\section{Integral recipe feedback with late metrology}

A single process is run repeatedly, with runs numbered by the integer $t$. The recipe setting $u_t$ acts on the output linearly, so the deviation from target is
\begin{equation}
e_t = b\,(u_t-u_0) + w_t , \qquad b>0 ,
\label{eq:process}
\end{equation}
where $b$ is the true slope, $u_0$ the nominal setting and $w_t$ the disturbance. The delay $d\ge 0$ is an integer with this convention: when the recipe of run $t+1$ is set, the newest available result is $e_{t-d}$. Thus $d=0$ means that each run is measured before the next one starts. The recipe is corrected before every run by
\begin{equation}
u_{t+1} = u_t - \frac{G}{\hat b}\,e_{t-d} ,
\label{eq:rule}
\end{equation}
with a weight $G$ and a slope $\hat b>0$ taken from the process model. The loop is called stable if, for constant $w_t$, the deviation tends to zero from every set of starting values.

\subsection*{Problem 1: The error recursion}

Find the recursion obeyed by $e_t$ and the single parameter through which $G$, $b$ and $\hat b$ enter the feedback.

\paragraph{Solution.} Subtract \eqref{eq:process} at run $t$ from the same equation at run $t+1$. The nominal setting cancels, and \eqref{eq:rule} replaces $u_{t+1}-u_t$:
\begin{equation}
e_{t+1} = e_t - k\,e_{t-d} + (w_{t+1}-w_t), \qquad k = G\,\frac{b}{\hat b} .
\label{eq:rec}
\end{equation}
The loop gain $k$ is dimensionless. An underestimated slope, $\hat b<b$, makes $k$ larger than a positive weight $G$.

\subsection*{Problem 2: Stability as a condition on roots}

Express stability through the roots of a polynomial. Show that the loop is unstable for $k\le 0$ and stable for sufficiently small $k>0$.

\paragraph{Solution.} For constant $w_t$ the trial solution $e_t=z^t$ with $z\neq0$ satisfies \eqref{eq:rec} if
\begin{equation}
p(z) = z^{d+1}-z^d+k = 0 .
\label{eq:char}
\end{equation}
For $d\ge1$ and $k\neq 0$ all $d+1$ roots are nonzero, and the general solution is a sum of terms $z_j^t$, multiplied by polynomials in $t$ where roots coincide. All these terms tend to zero if and only if every root has $|z_j|<1$. For $d=0$ the recursion gives $e_t=(1-k)^t e_0$, and the same condition holds for the single root $z=1-k$.

For $k=0$ the deviation stays constant, so the loop is not stable. For $k<0$ we have $p(1)=k<0$, while $p(z)\to\infty$ for $z\to+\infty$. There is then a real root above 1, and the loop is unstable.

At $k=0$ the polynomial has a simple root at $z=1$ and a $d$-fold root at $z=0$. The roots depend continuously on $k$, so the $d$ roots near zero stay inside the unit circle for small $k$. For the root near 1, differentiate \eqref{eq:char} with respect to $k$:
\begin{equation}
p'(1)\,\frac{dz}{dk}+1=0, \qquad p'(1)=(d+1)-d=1, \qquad \frac{dz}{dk}=-1 .
\end{equation}
This root is real and moves inward as $k$ rises from zero. Hence all roots lie inside the circle for sufficiently small $k>0$.

\subsection*{Problem 3: Gains with a root on the unit circle}

Find every $k>0$ for which \eqref{eq:char} has a root with $|z|=1$, and identify the smallest.

\paragraph{Solution.} Write \eqref{eq:char} as $z^d(1-z)=k$ and put $z=e^{i\theta}$. Since $p$ has real coefficients, its nonreal roots come in conjugate pairs, and $0\le\theta\le\pi$ suffices. The value $\theta=0$ gives $k=0$ and drops out. With $1-e^{i\theta}=-2i\sin(\theta/2)\,e^{i\theta/2}$,
\begin{equation}
z^d(1-z) = 2\sin\frac{\theta}{2}\;
\exp\!\left\{ i\left[\left(d+\tfrac12\right)\theta-\frac{\pi}{2}\right]\right\} = k .
\label{eq:circle}
\end{equation}
The prefactor is positive for $0<\theta\le\pi$, so the phase must be a multiple of $2\pi$. This gives
\begin{equation}
\theta_m=\frac{(4m+1)\pi}{2d+1}, \qquad
k_m = 2\sin\frac{(4m+1)\pi}{2(2d+1)}, \qquad m=0,1,\dots,\ m\le \frac d2 .
\end{equation}
The half angles $\theta_m/2$ lie between 0 and $\pi/2$, where the sine increases. The smallest gain is therefore
\begin{equation}
k_0 = 2\sin\frac{\pi}{2(2d+1)} .
\label{eq:k0}
\end{equation}
At this gain the root angle is $\theta_0=\pi/(2d+1)$, and the deviation can oscillate with constant amplitude and a period of $2\pi/\theta_0=2(2d+1)$ runs.

\subsection*{Problem 4: The stability limit}

Show that no root that has left the unit circle returns as $k$ increases, and conclude for which $k$ the loop is stable.

\paragraph{Solution.} The derivative $p'(z)=z^{d-1}[(d+1)z-d]$ has no zero with $|z|\ge 1$. Roots on or outside the circle are thus simple and depend differentiably on $k$. Differentiating the logarithm of $z^d(1-z)=k$ gives
\begin{equation}
\frac{k}{z}\frac{dz}{dk} = \frac{1}{d-\dfrac{z}{1-z}} .
\label{eq:velocity}
\end{equation}
On the circle,
\begin{equation}
\frac{z}{1-z} = -\frac12+\frac{i}{2}\cot\frac{\theta}{2} .
\end{equation}
The real part of \eqref{eq:velocity} is the logarithmic rate of change of $|z|$:
\begin{equation}
\frac{d\ln|z|}{d\ln k} =
\frac{d+\frac12}{\left(d+\frac12\right)^2+\frac14\cot^2\frac{\theta}{2}} > 0 .
\label{eq:outward}
\end{equation}
Every root that meets the circle at positive $k$ crosses it outward. A return would need a crossing at which $|z|$ does not increase, which \eqref{eq:outward} excludes.

By Problem 2 all roots are inside for small $k>0$, and by Problem 3 none meets the circle before $k_0$. They remain inside for $0<k<k_0$. At $k_0$ at least one root is on the circle, and for every larger $k$ at least one is outside. Together with the instability for $k\le0$ this proves
\begin{equation}
\boxed{\ \text{stable}\iff 0<k<k_{\max}, \qquad
k_{\max}=2\sin\frac{\pi}{2(2d+1)}\ }
\label{eq:limit}
\end{equation}

\subsection*{Problem 5: Long delay}

Find the behaviour of $k_{\max}$ for large $d$, and decide whether the leading term may itself be used as a gain.

\paragraph{Solution.} The angle in \eqref{eq:limit} lies in $(0,\pi/2]$ and decreases with $d$, so $k_{\max}$ falls with every added run of delay. Since $\sin x/x\to1$ for $x\to0$,
\begin{equation}
\lim_{d\to\infty} d\,k_{\max} = \lim_{d\to\infty}\frac{\pi d}{2d+1}=\frac{\pi}{2},
\qquad k_{\max}\simeq\frac{\pi}{2d} .
\end{equation}
From $\sin x<x$ for $x>0$ it follows for every $d\ge1$ that
\begin{equation}
k_{\max}<\frac{\pi}{2d+1}<\frac{\pi}{2d} .
\end{equation}
The leading term lies above the limit, and a loop with $k=\pi/(2d)$ is unstable. The two expressions compare as follows.
\begin{center}
\begin{tabular}{ccc}
$d$ & $k_{\max}$ & $\pi/(2d)$ \\ \hline
1 & 1 & 1.57 \\
3 & 0.445 & 0.524 \\
10 & 0.149 & 0.157
\end{tabular}
\end{center}

\subsection*{Problem 6: Growth rate and drift}

(a) For $d\ge1$, relate the modulus $r$ and angle $\theta$ of a complex root to the gain, for $0<\theta<\pi/(d+1)$. (b) Find the final deviation of a stable loop when the disturbance drifts by a constant $\delta$ per run.

\paragraph{Solution.} (a) Insert $z=re^{i\theta}$ into $z^d(1-z)=k$. The imaginary part requires $\sin d\theta=r\sin(d+1)\theta$. Using this in the real part gives
\begin{equation}
r=\frac{\sin d\theta}{\sin(d+1)\theta}, \qquad
k=r^d\,\frac{\sin\theta}{\sin(d+1)\theta} .
\label{eq:rk}
\end{equation}
For a given $k$, a solution $\theta$ of the second relation fixes $r$, the factor by which the amplitude of this oscillation changes per run.

(b) With $w_{t+1}-w_t=\delta$, the shifted deviation $f_t=e_t-\delta/k$ obeys \eqref{eq:rec} without disturbance. In a stable loop $f_t\to0$, so
\begin{equation}
e_t\to\frac{\delta}{k}, \qquad \frac{|\delta|}{k}>\frac{|\delta|}{k_{\max}}\quad(\delta\neq0) .
\label{eq:drift}
\end{equation}
The delay thus sets a lower bound on the offset that drift leaves behind.

\subsection*{Problem 7: Furnace oxidation with results three batches late}

A model furnace grows an oxide, and the oxidation time is corrected before every batch. Thickness results arrive late with $d=3$ in the convention above: the time for batch $t+1$ is set with the thickness of batch $t-3$. The true thickness slope is assumed to be 0.0025 nm/s, while the controller uses an assumed slope of 0.002 nm/s. The disturbance drifts by an assumed 0.02 nm per batch. Decide whether the weights $G=0.3$ and $G=0.4$ give a stable loop, and find the consequences for the thickness.

\paragraph{Solution.} Equation \eqref{eq:limit} gives
\begin{equation}
k_{\max}=2\sin\frac{\pi}{14}=0.445 .
\end{equation}
The slope error multiplies the weight by $b/\hat b=1.25$. The condition on the weight is therefore
\begin{equation}
0<G<k_{\max}\frac{\hat b}{b}=0.356 .
\end{equation}

For $G=0.3$ the loop gain is $k=0.375$, below the limit, and the loop is stable. By \eqref{eq:drift} the thickness settles at 0.0533 nm above target. No stable gain at this delay and drift brings the offset down to 0.0449 nm, the bound set by $k_{\max}$.

For $G=0.4$ the loop gain is $k=0.500$, above the limit, and the loop is unstable. Equation \eqref{eq:rk} with $d=3$ has a solution at $\theta=0.463$ rad, with $r=1.024$. The corresponding thickness oscillation has a period of $2\pi/\theta=13.6$ batches, and its amplitude doubles in $\ln2/\ln r=28.9$ batches.

With the underestimated slope $\hat b=0.002$ nm/s, the oscillation starts to grow at a smaller weight than with the correct slope $\hat b=b=0.0025$ nm/s. The plot shows its amplitude factor per batch, $r$ from \eqref{eq:rk}, against $G$ for these two controller slopes, with $d=3$ and the true slope $b$ held fixed. At $G=0.4$ the slope error alone decides the outcome: the curve for the underestimated slope lies above $r=1$, the one for the correct slope below.

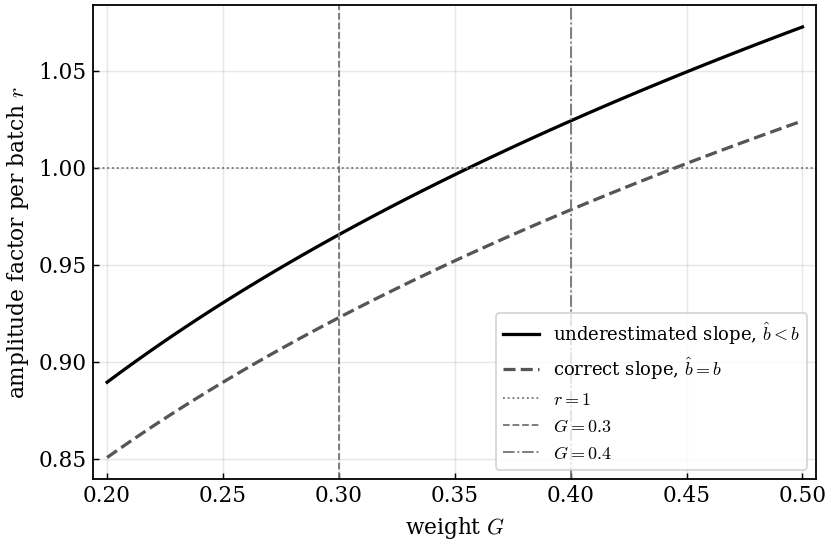

The same weight and slopes with $d=0$ would give a stable loop, because the limit is then $k_{\max}=2$. With this weight the late results make the difference between a thickness error that settles at a constant offset and one that oscillates with growing amplitude.